# Stacking of a close-packed wiring metal in an s-band model

## Problem

A model wiring metal consists of laterally infinite close-packed layers, with an assumed nearest-neighbour distance $d$ = 0.25 nm and the ideal layer spacing $\sqrt{2/3}\,d$ = 0.204 nm. Each layer takes one of three lateral positions, A, B or C. Compare face-centred cubic (fcc, period ABC), hexagonal close-packed (hcp, AB) and double hexagonal close-packed (dhcp, ABAC) stacking.

Each atom carries one s orbital. The orbitals are orthonormal and have zero on-site energy. The hopping integral between nearest neighbours, within or between layers, has the assumed value $h$ = −0.8 eV. The band energy is the sum of the occupied levels.

1. Find the levels of the four-layer films ABCA, ABAB and ABAC at the in-plane wave vector $\mathbf k$ = (4, 12) nm⁻¹.
2. Find the second to fourth moments of the bulk density of states, and the band-energy differences between stackings.
3. Add, one at a time, an assumed hop $h_2$ = −0.15 eV at distance $\sqrt2\,d$ and an assumed hop $h_3$ = −0.1 eV at $\sqrt{8/3}\,d$. Which one distinguishes the stackings?

## Solution

### 1. Film levels

Take the in-plane lattice vectors $\mathbf a_1=d(1,0)$ and $\mathbf a_2=d(1/2,\sqrt3/2)$. Layer $n+1$ is shifted from layer $n$ by $s_n\boldsymbol\delta_1$, where $\boldsymbol\delta_1=(\mathbf a_1+\mathbf a_2)/3$ and $s_n=\pm1$. The repeating sign pattern is $(+)$ for fcc, $(+,-)$ for hcp and $(+,-,-,+)$ for dhcp.

An atom's three neighbours in the next layer lie at lateral offsets $s_n\boldsymbol\delta_j$, with $\boldsymbol\delta_2=\boldsymbol\delta_1-\mathbf a_1$ and $\boldsymbol\delta_3=\boldsymbol\delta_1-\mathbf a_2$.

Form one Bloch sum per layer, with phases $e^{i\mathbf k\cdot\mathbf R}$ at the atomic positions $\mathbf R$. With $u=\mathbf k\cdot\mathbf a_1$ and $v=\mathbf k\cdot\mathbf a_2$, the six in-plane neighbours give the diagonal element $hg$, where

$$g=2\cos u+2\cos v+2\cos(u-v).$$

The interlayer element is $hf$ for $s_n=+1$ and $hf^*$ for $s_n=-1$, where

$$f=\sum_j e^{i\mathbf k\cdot\boldsymbol\delta_j}=e^{i(u+v)/3}\left(1+e^{-iu}+e^{-iv}\right)\equiv\rho e^{i\varphi}.$$

Multiplying out gives $\rho^2=|f|^2=g+3$. At each $\mathbf k$ the film is therefore a chain:

$$H_{nn}=h(\rho^2-3),\qquad H_{n,n+1}=h\rho\,e^{is_n\varphi}.$$

Multiply the Bloch sum of layer $n$ by $e^{i\theta_n}$, choosing $\theta_{n+1}=\theta_n-s_n\varphi$. This gauge transformation preserves the levels and turns every coupling into

$$h\rho\,e^{i(s_n\varphi+\theta_{n+1}-\theta_n)}=h\rho .$$

The stacking signs have disappeared. For $N$ layers with free surfaces, the amplitudes $\sin nq$ must vanish at $n=0$ and $n=N+1$, so

$$\boxed{E=h\left(\rho^2-3+2\rho\cos q\right)},\qquad q=\frac{m\pi}{N+1},\quad m=1,\dots,N.$$

The data give $u$ = 1, $v$ = 3.10, $\rho$ = 1.037 and $\varphi$ = 0.344 rad. The table compares the formula for $N=4$ with direct diagonalisation of the three complex matrices.

| $m$ | Formula (eV) | ABCA (eV) | ABAB (eV) | ABAC (eV) |
|---|---|---|---|---|
| 1 | 0.196 | 0.196 | 0.196 | 0.196 |
| 2 | 1.026 | 1.026 | 1.026 | 1.026 |
| 3 | 2.052 | 2.052 | 2.052 | 2.052 |
| 4 | 2.882 | 2.882 | 2.882 | 2.882 |

### 2. Moments and band energy

The moment $\mu_p$ is the mean of $E^p$ over all states, or equivalently the mean diagonal element of $H^p$. Hence $\mu_p=h^pW_p$, where $W_p$ counts closed walks of $p$ hops per atom.

As $N\to\infty$, $q$ fills $(0,\pi)$ uniformly. Odd powers of $\cos q$ average to zero, $\cos^2q$ to $1/2$ and $\cos^4q$ to $3/8$. With $\langle\cdot\rangle$ denoting the average over $u$ and $v$,

$$W_2=\langle g^2+2\rho^2\rangle,\quad W_3=\langle g^3+6g\rho^2\rangle,\quad W_4=\langle g^4+12g^2\rho^2+6\rho^4\rangle .$$

The average $\langle g^p\rangle$ counts closed walks within one layer, so $\langle g\rangle=0$. Two in-plane hops reach the start in six ways, twelve sites (including the six neighbours) in two ways each, and six sites in one way each. Thus $\langle g^2\rangle=6$, $\langle g^3\rangle=12$ and $\langle g^4\rangle=6^2+12\cdot2^2+6$ = 90. Substituting $\rho^2=g+3$ gives:

| $p$ | $W_p$ | $\mu_p$ |
|---|---|---|
| 2 | 12 | 7.68 eV² |
| 3 | 48 | -24.58 eV³ |
| 4 | 540 | 221.2 eV⁴ |

Because the levels agree at every $\mathbf k$, **all moments coincide, and the band-energy differences vanish at every electron count**. The signs $s_n$ were arbitrary, so stacking faults also cost no band energy. A bond-order potential that computes the band energy from these moments cannot separate the stackings, however many moments it keeps.

### 3. Longer hops

**The hop $h_2$** spans 0.354 nm and joins adjacent layers at lateral offsets $-2s_n\boldsymbol\delta_j$. The interlayer element becomes

$$b=hf+h_2\sum_j e^{-2i\mathbf k\cdot\boldsymbol\delta_j}$$

for $s_n=+1$, and $b^*$ for $s_n=-1$. Its phase gauges away as before. Here $|b|$ = 0.617 eV, and all three films have the lowest level $hg-2|b|\cos(\pi/5)$ = 0.540 eV.

The argument covers any distance-dependent hopping within a layer or between adjacent layers, since reversing $s_n$ inverts all lateral offsets and conjugates the coupling.

**The hop $h_3$** spans 0.408 nm, twice the layer spacing. It joins vertically aligned atoms in layers $n$ and $n+2$, which exist when $s_{n+1}=-s_n$. If a fraction $x$ of the layers meets this condition, there are $x$ such bonds per atom.

Each bond adds two closed two-hop walks. Its ends share three nearest neighbours, forming three triangles, and each triangle adds six three-hop walks (three starting points, two directions). Therefore

$$\mu_2=12h^2+2xh_3^2,\qquad \mu_3=48h^3+18xh^2h_3 .$$

| Stacking | $x$ | $\mu_2$ (eV²) | $\mu_3$ (eV³) |
|---|---|---|---|
| fcc | 0 | 7.68 | -24.58 |
| dhcp | 1/2 | 7.69 | -25.15 |
| hcp | 1 | 7.70 | -25.73 |

The moments now differ, so **$h_3$ distinguishes the stackings and $h_2$ does not**. For ideal stacks with orthonormal orbitals, a common on-site energy and distance-dependent hopping, a stacking-dependent band energy needs either hops that skip a layer or a basis beyond one s orbital per atom, such as orbitals with angular dependence.

The figure compares the effects of $h_2$ and $h_3$, added one at a time, on the lowest level of the three four-layer films, with $h$ = −0.8 eV and $\mathbf k$ = (4, 12) nm⁻¹ held fixed. The hop $h_2$ shifts the level from 0.196 eV by the same amount in all three films, so they share one curve. The hop $h_3$ separates them: it leaves ABCA unchanged, lowers the level of ABAC, where it joins one pair of layers, and lowers that of ABAB further, where it joins two.

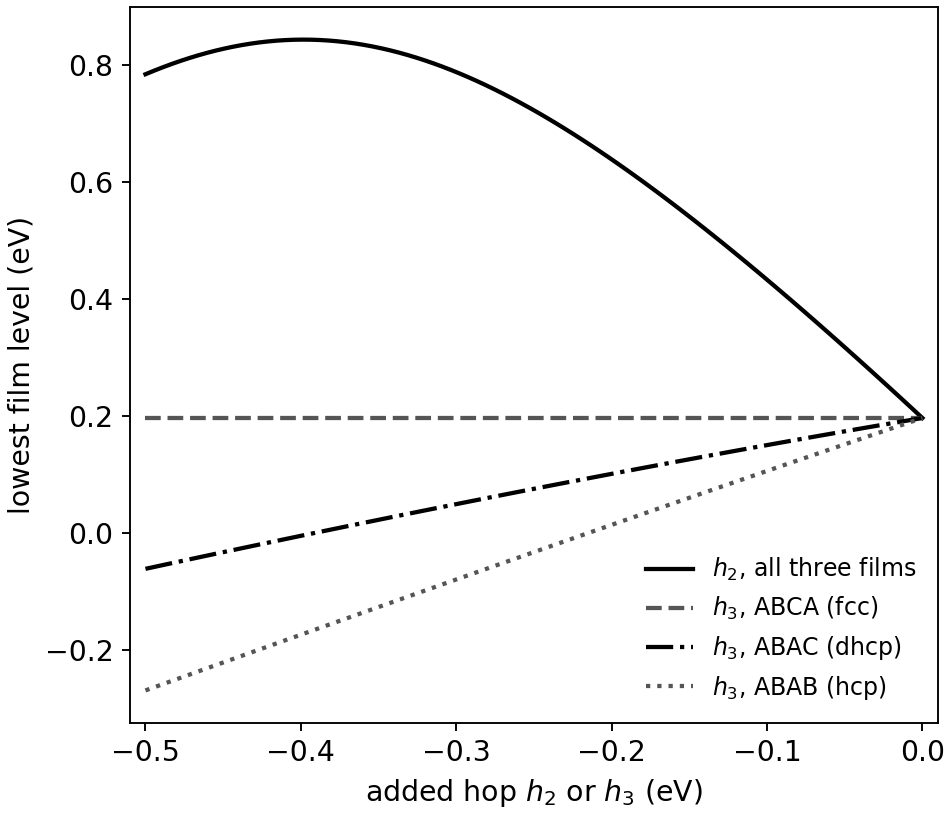

